## Permutation cycles and two-step condensation of lithium-7 in an elongated trap

### Problem

A model gas consists of $N$ = 10⁵ noninteracting $^7$Li atoms, bosons of mass $m$ = 7.016 amu, all in one internal state. The gas is described by the canonical ensemble at temperature $T$, with $\beta=1/k_BT$. It is held in the harmonic potential

$$U=\tfrac12 m\left(\omega_\perp^2r_\perp^2+\omega_\parallel^2r_\parallel^2\right),$$

where $r_\perp$ is the distance from the trap axis and $r_\parallel$ the coordinate along it. The assumed trap frequencies are $\omega_\perp/2\pi$ = 10 kHz and $\omega_\parallel/2\pi$ = 1 Hz. One-particle states are labelled by $j$, with occupation numbers $n_j$ and energies $e_j$ measured from the nondegenerate ground state, so that $e_0=0$.

**(a)** For any such spectrum with a finite one-particle partition function, express the mean number $A_k$ of atoms in permutation cycles of length $k$, and the probability $P(n_j\ge k)$, through canonical partition functions.

**(b)** Place the same kind of atoms in a periodic cube of volume $V$ and take $V\to\infty$ at fixed density $\rho$. Find the density held by finite cycles, and show that any remainder equals the condensate density and lies in cycles of length proportional to $V$. Evaluate both parts for $\rho$ = 2 × 10¹² cm$^{-3}$ at $T_B$ = 250 nK.

**(c)** For the trap, find the temperature $T_\perp$ below which the transversely excited states cannot hold all $N$ atoms, and the temperature $T_\parallel$ below which all excited states together cannot hold them.

**(d)** For the trap at $T_A$ = 550 nK and at $T_B$, find the ground-state population and the share of atoms in cycles longer than $K$ = 10, 100, 1000, 10000 and 40000. Treat the transversely excited states as saturated: they contribute their upper bound to each $A_k$, and their total population is fixed at the sum of these bounds.

### Solution

#### (a) Cycles and occupation numbers

The partition function of $N$ bosons is the trace of $e^{-\beta\hat H}$ over symmetric states. Inserting the projector on those states turns it into a trace over all product states,

$$Z_N=\frac1{N!}\sum_{P}\operatorname{Tr}\left(\hat P\,e^{-\beta\hat H}\right),\qquad Z_0=1,$$

where $P$ runs over the permutations of the $N$ atoms. Take the trace in products of one-particle energy eigenstates, in which $\hat H$ is diagonal. The diagonal element of $\hat P$ is 1 if within each cycle of $P$ all atoms occupy the same state, and 0 otherwise. A cycle of length $k$ therefore contributes the factor

$$Z_1(k\beta)=\sum_j e^{-k\beta e_j},$$

which is the one-particle partition function at temperature $T/k$. Hence

$$Z_N=\frac1{N!}\sum_P\ \prod_{\text{cycles of }P}Z_1(k\beta).\tag{1}$$

Partition functions written without an argument are taken at $\beta$. Each term of (1) is positive, and we define the probability of a permutation as its term divided by $Z_N$.

Consider the permutations in which a chosen atom belongs to a cycle of length $k$. Its $k-1$ companions can be selected and ordered in $(N-1)!/(N-k)!$ ways, and the cycle has the weight $Z_1(k\beta)$. By (1), the permutations of the other atoms have the total weight $(N-k)!\,Z_{N-k}$. The probability that the chosen atom lies in a $k$-cycle is thus

$$\frac{1}{N!\,Z_N}\,\frac{(N-1)!}{(N-k)!}\,Z_1(k\beta)\,(N-k)!\,Z_{N-k}=\frac{Z_1(k\beta)\,Z_{N-k}}{N\,Z_N}.$$

Multiplying by $N$ gives the mean number of atoms in $k$-cycles,

$$A_k=Z_1(k\beta)\,R_k,\qquad R_k\equiv\frac{Z_{N-k}}{Z_N},\tag{2}$$

with $R_k=0$ for $k>N$. Each atom lies in one cycle, so $\sum_kA_k=N$.

In the occupation-number representation, $Z_N$ is the sum of $\exp(-\beta\sum_j n_je_j)$ over all sets of occupations with total $N$. Removing $k$ atoms from state $j$ maps the sets with $n_j\ge k$ one to one onto all sets with total $N-k$, and it lowers the energy by $ke_j$. Therefore

$$P(n_j\ge k)=e^{-k\beta e_j}\,\frac{Z_{N-k}}{Z_N}.\tag{3}$$

For $j=0$ this reads $R_k=P(n_0\ge k)$, so $R_k$ is at most 1 and does not increase with $k$. Summing (3) over states gives the cycle distribution, and summing it over $k$ gives the mean occupations:

$$A_k=\sum_jP(n_j\ge k),\qquad \langle n_j\rangle=\sum_{k\ge1}e^{-k\beta e_j}R_k,\qquad N_0\equiv\langle n_0\rangle=\sum_{k\ge1}R_k.\tag{4}$$

Setting $R_k=1$ bounds the mean occupation of each excited state by

$$\bar n_j=\sum_{k\ge1}e^{-k\beta e_j}=\frac1{e^{\beta e_j}-1}.$$

We call the sum of $\bar n_j$ over a set of excited states the *capacity* of that set.

#### (b) The thermodynamic limit in a cube

In a periodic cube of side $L$ the energies obey $\beta e_{\mathbf l}=\pi\lambda^2|\mathbf l|^2/L^2$, where $\mathbf l$ is a vector of three integers and

$$\lambda=\sqrt{\frac{2\pi\hbar^2}{mk_BT}}$$

is the thermal wavelength. It follows that

$$Z_1(k\beta)=\theta\!\left(\frac{k\lambda^2}{L^2}\right)^{3},\qquad\theta(x)=\sum_{l=-\infty}^{\infty}e^{-\pi xl^2}=x^{-1/2}\,\theta(1/x),$$

where the last equality is Poisson's summation formula. At fixed $k$ it gives $Z_1(k\beta)/V\to1/(k^{3/2}\lambda^3)$.

The function $x^{3/2}[\theta(x)^3-1]$ is continuous, tends to 1 as $x\to0$ and tends to 0 as $x\to\infty$. It is therefore bounded by a constant $C$, and for all $k$ and $L$

$$\frac{Z_1(k\beta)-1}{V}\le\frac{C}{k^{3/2}\lambda^3}.\tag{5}$$

The capacity of all excited states is $\bar M=\sum_k[Z_1(k\beta)-1]$. The bound (5) is summable, so the limit may be taken term by term:

$$\frac{\bar M}{V}\to\rho_c=\frac{\zeta(3/2)}{\lambda^3}.$$

**Densities up to $\rho_c$.** The ratio $Z_{N-1}/Z_N$ equals $e^{\beta\mu}$, with $\mu$ the change in free energy on adding the last atom. By the equivalence of ensembles it tends to the fugacity $z\le1$ of the grand-canonical gas of the same density, which is fixed by $\rho\lambda^3=\sum_kz^k/k^{3/2}$. At fixed $k$, $R_k$ is a product of $k$ such ratios and tends to $z^k$. The density in $k$-cycles is then

$$\rho_k=\lim_{V\to\infty}\frac{A_k}{V}=\frac{z^k}{k^{3/2}\lambda^3},\qquad\sum_{k\ge1}\rho_k\le\frac{\zeta(3/2)}{\lambda^3}.\tag{6}$$

For $\rho\le\rho_c$ these densities add up to $\rho$, so finite cycles hold the whole density.

**Densities above $\rho_c$.** Here we need $R_k$ for $k$ of order $V$. Atoms in the ground state carry no energy, so $Z_N=\sum_{M=0}^NZ'_M$, where $Z'_M$ is the partition function of $M$ atoms confined to the excited states. Normalized over all $M\ge0$, the numbers $Z'_M$ form the distribution of a sum $M$ of independent occupations, each geometrically distributed with mean $\bar n_j$. If $\Phi(n)$ is the probability that $M\le n$ in this distribution, then

$$R_k=\frac{\Phi(N-k)}{\Phi(N)}.\tag{7}$$

The mean of $M$ is $\bar M$. The lowest excited level has $\beta e_1=\pi\lambda^2/L^2$, and $\bar n_j\le1/\beta e_1$, so the variance obeys

$$\sigma^2=\sum_{j\ne0}\bar n_j(1+\bar n_j)\le\bar M\left(1+\frac{L^2}{\pi\lambda^2}\right).$$

The right side grows as $V^{5/3}$, and hence $\sigma/V\to0$. By Chebyshev's inequality, $M/V$ converges in probability to $\rho_c$. With $\rho_0=\rho-\rho_c>0$, the denominator of (7) tends to 1 and $R_k$ becomes a step:

$$R_k\to\begin{cases}1,&\lim k/V<\rho_0,\\[2pt]0,&\lim k/V>\rho_0.\end{cases}\tag{8}$$

Three results follow. First, (6) holds with $z=1$, so finite cycles hold the density $\rho_c$. Second, (4) gives $N_0/V\to\rho_0$, so the remainder $\rho_0$ is the condensate density. Third, write $A_k=R_k+[Z_1(k\beta)-1]R_k$ and sum over $k>\varepsilon V$ with $0<\varepsilon<\rho_0$. By (5) the second term contributes a density that vanishes as $V\to\infty$, and (8) leaves

$$\frac1V\sum_{k>\varepsilon V}A_k\to\rho_0-\varepsilon.\tag{9}$$

Letting $\varepsilon\to0$ shows that the whole condensate density lies in macroscopic cycles. These atoms are spread uniformly over the lengths up to $\rho_0V$, with a mean of one atom per value of $k$.

**Numbers.** With $m$ = 1.165 × 10⁻²⁶ kg and $k_BT_B$ = 3.452 × 10⁻³⁰ J, the thermal wavelength is $\lambda$ = 1.318 µm. Cycles of length 1 hold $1/\lambda^3$ = 4.37 × 10¹¹ cm$^{-3}$, and all finite cycles together hold $\rho_c$ = 1.14 × 10¹² cm$^{-3}$. The given density exceeds this value. Macroscopic cycles hold the remainder, $\rho_0$ = 8.60 × 10¹¹ cm$^{-3}$, or 43.0 % of the atoms.

#### (c) The two condensation temperatures of the trap

Define the dimensionless level spacings

$$a=\frac{\hbar\omega_\parallel}{k_BT},\qquad b=\frac{\hbar\omega_\perp}{k_BT},$$

with $\hbar\omega_\parallel/k_B$ = 0.04799 nK and $\hbar\omega_\perp/k_B$ = 479.9 nK. The levels are $\beta e=sb+la$ with integers $s,l\ge0$. The transverse quantum number $s$ labels a band of axial levels with degeneracy $s+1$. We call $s=0$ the lowest band and $s\ge1$ the upper bands. Three geometric series give

$$Z_1(k\beta)=\frac1{(1-e^{-ka})(1-e^{-kb})^2}=1+\frac1{e^{ka}-1}+Y_k,\tag{10}$$

where

$$Y_k=\frac1{1-e^{-ka}}\left[\frac1{(1-e^{-kb})^2}-1\right].$$

The three terms in (10) belong to the ground state, the excited states of the lowest band, and the upper bands. For $k\gg1/b$ the term $Y_k$ falls off with the factor $e^{-kb}$. The middle term is close to $1/(ka)$ for $k\ll1/a$ and falls as $e^{-ka}$ for $k\gg1/a$. The first term does not depend on $k$. The two cutoff lengths differ by the factor $b/a=\omega_\perp/\omega_\parallel$ = 10000.

The capacity of the upper bands is the exponentially convergent sum

$$N_\perp(T)=\sum_{k\ge1}Y_k,\tag{11}$$

which we evaluate numerically. The capacity of the excited states of the lowest band is $N_\parallel=\sum_k1/(e^{ka}-1)$. To evaluate it for $a\ll1$, write

$$\frac1{e^x-1}=\frac{e^{-x}}x+g(x).$$

At $x=ka$ the first part sums to $-a^{-1}\ln(1-e^{-a})=a^{-1}\ln(1/a)+\tfrac12+O(a)$. The function $g$ is smooth, with $g(0)=\tfrac12$ and $\int_0^\infty g\,dx=\gamma$, Euler's constant. The Euler–Maclaurin formula gives its sum as $\gamma/a-\tfrac14+O(a)$. Together,

$$N_\parallel(T)=\frac{\ln(1/a)+\gamma}{a}+\frac14+O(a).\tag{12}$$

Both capacities increase with temperature, so each of the conditions

$$N_\perp(T_\perp)=N,\qquad N_\perp(T_\parallel)+N_\parallel(T_\parallel)=N\tag{13}$$

has one solution. Below $T_\perp$, the lowest band holds on average at least $N-N_\perp$ atoms. Below $T_\parallel$, the ground state holds on average at least $N-N_\perp-N_\parallel$ atoms. These are the two steps of the condensation.

Solving (13) with (11) and (12) gives $k_BT_\perp/\hbar\omega_\perp$ = 1.817 and $k_BT_\parallel/\hbar\omega_\perp$ = 0.9027. Multiplying by 479.9 nK,

$T_\perp$ = **872 nK** and $T_\parallel$ = **433 nK**.

The two temperatures differ by a factor of 2.01. At $T_\parallel$ the axial excitations of the lowest band supply 87.4 % of the total capacity. The temperatures of part (d) are ordered as $T_B<T_\parallel<T_A<T_\perp$, so $T_A$ lies between the steps and $T_B$ below both.

#### (d) Cycle lengths between and below the steps

With the upper bands saturated, the lowest band is a canonical gas of $N_b=N-N_\perp$ atoms, a number we round to an integer. Its levels form a ladder with Boltzmann factors $q^l$, where $q=e^{-a}$.

To find the partition function of $n$ bosons on this ladder, order their quantum numbers as $l_1\ge l_2\ge\dots\ge l_n\ge0$ and put $l_{n+1}=0$. The differences $d_i=l_i-l_{i+1}$ run independently over the nonnegative integers, and $\sum_il_i=\sum_ii\,d_i$. Each $d_i$ contributes a geometric series, so

$$Z_n^{\text{band}}=\prod_{i=1}^n\frac1{1-q^i}.$$

Equations (2) and (3), applied to this band, give

$$R_k=\prod_{i=N_b-k+1}^{N_b}(1-q^i),\qquad A_k=Y_k+\frac{R_k}{1-e^{-ka}},\tag{14}$$

with $R_k=0$ for $k>N_b$.

Where all the $q^i$ in the product are small, $\ln(1-q^i)$ may be replaced by $-q^i$. The sum over $i$ is then geometric, and

$$R_k\simeq\exp\left[-c\,(e^{ka}-1)\right],\qquad c=\frac{e^{-aN_b}}{e^a-1}.\tag{15}$$

The largest $q^i$ in the product is $q^{N_b-k+1}=(1-q)(c-\ln R_k)$, with $R_k$ taken from (15). The replacement therefore holds for $a\ll1$ and $ac\ll1$ as long as $|\ln R_k|\ll1/a$. For larger $k$, the inequality $\ln(1-x)\le-x$ makes (15) an exponentially small upper bound on the product, and we extend the sums over $k$ to infinity.

Under the same premises the Euler–Maclaurin formula turns $N_0=\sum_kR_k$ into an integral with the end correction $-\tfrac12$. The substitution $v=ce^{ka}$ gives

$$N_0\simeq\frac{e^cE_1(c)}a-\frac12,\qquad E_1(x)=\int_x^\infty\frac{e^{-v}}v\,dv.\tag{16}$$

For the number $A_{>K}$ of atoms in cycles longer than $K\gg1$, replace the sum of the lowest-band term in (14) by an integral starting at $K+\tfrac12$. With $v=c(e^{ka}-1)$ one has $dk/(1-e^{-ka})=dv/(av)$, so

$$A_{>K}\simeq\frac1a\,E_1\!\left(c\left[e^{a(K+1/2)}-1\right]\right)+\sum_{k>K}Y_k.\tag{17}$$

The parameter $c$ decides the shape of the distribution.

- For $c\gg1$, $R_k$ decays while $ka$ is still small. Then $R_k\simeq z^k$ with $z=e^{-ac}$, the geometric form found for the uncondensed cube, and cycles are cut off at lengths of order $1/(ac)$.
- For $c\ll1$, $R_k$ stays close to 1 until $k$ approaches $a^{-1}\ln(1/c)$ and then drops over a range of order $1/a$. This is the step (8) with a finite width. Using $E_1(c)\simeq-\ln c-\gamma$ in (16) and comparing with (12) gives $N_0\simeq N-N_\perp-N_\parallel$.

In both cases $R_k$ passes through $\tfrac12$ at

$$k_{1/2}=\frac1a\ln\left(1+\frac{\ln2}{c}\right).$$

**Numbers.** At $T_A$ the axial spacing is $a$ = (0.04799 nK)/(550 nK) = 8.726 × 10⁻⁵, and the transverse spacing is $b$ = (479.9 nK)/(550 nK) = 0.8726. The remaining quantities are pure numbers that follow from (11), (12), (15) and (16).

| Quantity | $T_A$ = 550 nK | $T_B$ = 250 nK |
|---|---|---|
| $b$ | 0.8726 | 1.920 |
| $1/a$ | 1.146 × 10⁴ | 5209 |
| $N_\perp$ | 2.594 × 10⁴ | 2073 |
| $N_\parallel$ | 1.137 × 10⁵ | 4.759 × 10⁴ |
| $N_b$ | 7.406 × 10⁴ | 9.793 × 10⁴ |
| $aN_b$ | 6.462 | 18.80 |
| $c$ | 17.9 | 3.57 × 10⁻⁵ |
| $ac$ | 0.00156 | 6.85 × 10⁻⁹ |
| $k_{1/2}$ | 436 | 5.14 × 10⁴ |
| $N_0$ | 608 | 5.03 × 10⁴ |

The premises $a\ll1$ and $ac\ll1$ hold at both temperatures, with $c\gg1$ at $T_A$ and $c\ll1$ at $T_B$.

The saturation premise can be checked for consistency in two ways. Restoring the factor $R_k$ in the upper-band term lowers the population of those bands by $\sum_kY_k(1-R_k)$, which at $T_A$ is 0.19 % of $N_\perp$ and at $T_B$ is a smaller fraction. The independent geometric occupations of the upper bands have the total variance $\sigma_\perp^2=\sum_kkY_k$, which gives $\sigma_\perp$ = 176 atoms at $T_A$ and 47.1 atoms at $T_B$. By (15), shifting $N_b$ by $\sigma_\perp$ changes $c$ by the fraction $a\sigma_\perp$ to first order, that is, by 1.5 % and 0.90 %.

At both temperatures the upper bands contribute less than one atom to all cycles longer than 10, so we evaluate (17) with its first term.

| $K$ | $A_{>K}/N$ at $T_A$ (%) | $A_{>K}/N$ at $T_B$ (%) |
|---|---|---|
| 10 | 40.7 | 82.7 |
| 100 | 16.3 | 70.9 |
| 1000 | 0.9 | 58.4 |
| 10000 | 0 | 41.2 |
| 40000 | 0 | 10.7 |

Direct summation of $A_k$ up to $k$ = 10 gives 59.3 % of the atoms at $T_A$ and 17.3 % at $T_B$. Added to the first row, these shares reproduce the sum rule $\sum_kA_k=N$ to better than one part in a thousand.

**Between the steps.** At $T_A$ the lowest band of the model holds 74.1 % of the atoms, while the ground state holds **0.61 %**. Cycles longer than 100 contain 16.3 % of the atoms. By (4) the ground state contributes at most $N_0$ atoms to these cycles, so they belong mainly to the excited axial states. In the range $1/b\ll k\ll1/a$, (14) gives the distribution $A_k\simeq z^k/(ak)$, cut off near $1/(ac)$ = 640 atoms, which is less than one hundredth of $N$.

**Below both steps.** At $T_B$ the ground state holds **50.3 %** of the atoms, in agreement with the capacity estimate $(N-N_\perp-N_\parallel)/N$ = 50.3 %. In the range $1/b\ll k\ll1/a$ the distribution has reached its bound $A_k\simeq1/(ak)$, so each decade of lengths there holds about $(\ln10)/a$ atoms, or 12 % of the gas. For $k\gg1/a$ it levels off at one atom per value of $k$: the lengths between 10000 and 40000 hold 3.04 × 10⁴ atoms, a mean of 1.01 per length. This plateau is the trap's counterpart of the macroscopic cycles in (9). It falls to half its height at $k_{1/2}$ = 5.14 × 10⁴, a cycle that contains 51.4 % of all the atoms.

Which cycle lengths hold the atoms between and below the two steps? The figure shows $kA_k/N$ from (14) and (15) for $N$ = 10⁵ atoms at $T_A$ = 550 nK and $T_B$ = 250 nK, on a logarithmic axis of $k$, so that for $k\gg1$ equal areas hold equal numbers of atoms. At $T_A$ the curve dies out near $1/(ac)$, whereas at $T_B$ it stays close to $1/(aN)$ = 5.2 % over the intermediate lengths and then rises to a peak of macroscopic cycles, which is the plateau $A_k\simeq1$ multiplied by $k$ and cut off near $k_{1/2}$.

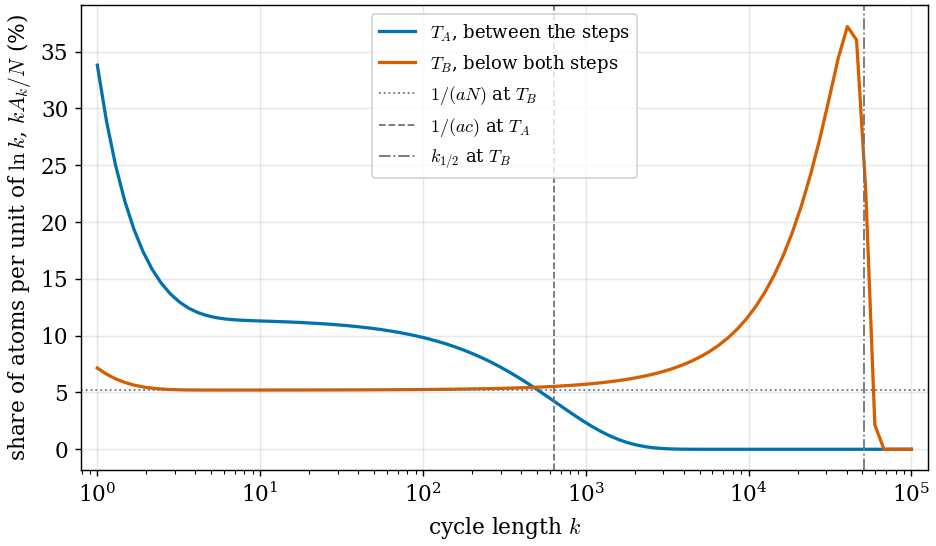

